An organ pipe sounds slightly lower than its length suggests, because the standing wave extrapolates to a pressure node about 0.61 radii beyond an open, unflanged end. A long chain of atoms sharing one optical excitation has an end correction too. Here the atoms sit 0.3 wavelengths apart with dipoles along the chain, and the wave is the slowest-decaying one, with neighbouring dipoles nearly opposite.

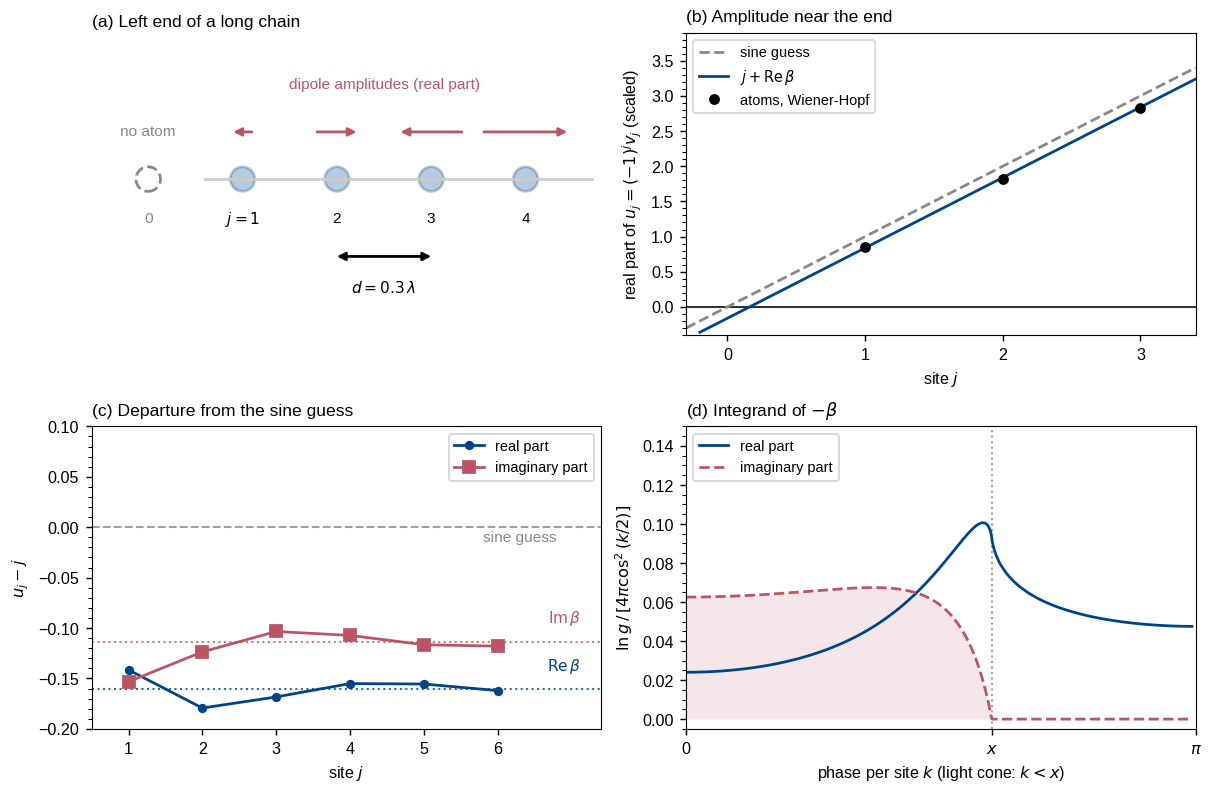

Panel (b) removes the alternating sign and follows the amplitude towards the left end. Extend the blue line past the first atom to its zero: that is the chain's node. As in the pipe, it lies outside the structure, though not at the vacant site 0, where a chain with only nearest-neighbour coupling would put it. The distance from site 0 to the crossing, taken once for each end, is what the resonator loses from its nominal length of $N+1$ spacings for $N$ atoms.

An open end also radiates, and in both systems this makes the end correction complex. For the chain, the amplitude a few sites in follows $j+\beta$, where $j$ is the site number. The real part of $\beta$ moves the node; the imaginary part makes the reflected wave weaker than the incoming one. In panel (c) the first atoms stray from the dotted levels, much as the air at a pipe's mouth departs from a plane wave.

Panel (d) shows where the loss comes from. Its horizontal axis is the phase advance per site, $k$. Only waves with $k<x$ can match light travelling away, and only there does the red curve rise above zero. The shaded area is $-\mathrm{Im}\,\beta$. A rectangle spanning the cone, 1.9 wide and 0.06 high, has about the same area, 0.11; the red dotted line in (c) gives the check.

What changes is how the loss depends on length. Let $\kappa\approx\pi/N$ be the small wavenumber of the chain's envelope, per site.

| | Long pipe, fixed radius | Atomic chain |
|---|---|---|
| Travel speed | constant | $\propto\kappa$ |
| Energy fraction lost per reflection | $\propto(\text{wavenumber})^2$ | $4\kappa\lvert\mathrm{Im}\,\beta\rvert$ |
| Reflections per unit time | $\propto1/\text{length}$ | $\propto\kappa/N$ |
| Radiative decay rate | $\propto1/\text{length}^3$ | $\propto1/N^3$ |

A longer pipe plays a lower note, for which its mouth is a poorer radiator. A longer chain still emits at essentially the same optical wavelength, so $\mathrm{Im}\,\beta$ tends to a constant. For 100 atoms, the area just estimated gives a loss of $4(\pi/100)(0.11)\approx1.4\%$ per reflection. The chain makes up the missing power of length by being slow: its wave sits at a band edge, where the group velocity vanishes. Wall friction aside, the two resonators share the inverse-cube law, but they divide the three powers differently.